# Why extra aluminium stops holding oxygen back

When hot nickel containing a little aluminium takes up oxygen, an oxidized zone grows inward. Each added aluminium atom binds more oxygen, which should slow the front. In this model, however, the oxide forms continuous rods of fixed radius along the oxygen's path, each sheathed in a thin film. The number $\beta$ tells how many times better the film carries oxygen than an equal cross-section of nickel; 2000 is a chosen value, not a measured one.

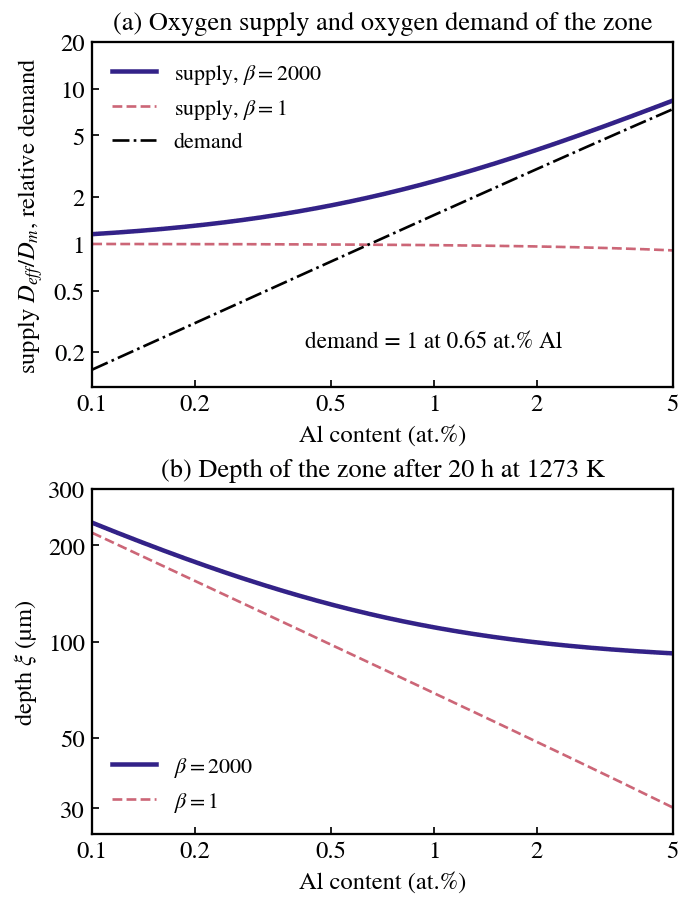

## The obstacle brings its own road

The square of the depth $\xi$ is proportional to supply divided by demand. For $\beta=1$, supply in (a) stays almost flat while demand climbs, so the depth in (b) keeps falling.

For $\beta=2000$, more aluminium also means more film. The net gain in supply and the demand are both proportional to the oxide's volume fraction. Demand in (a) is scaled to equal that gain; call it $q$. The blue supply curve is then $1+q$, where 1 is the supply through rod-free nickel, and

$$\xi^2\propto\frac{1+q}{q}=1+\frac1q.$$

As $q$ grows, $1/q$ fades, and with it the influence of composition. At 0.65 at.% Al, $q=1$ and the sum is 2. Divide the blue depth there in (b) by $\sqrt2$: you get roughly 86 µm, the level towards which the curve is flattening.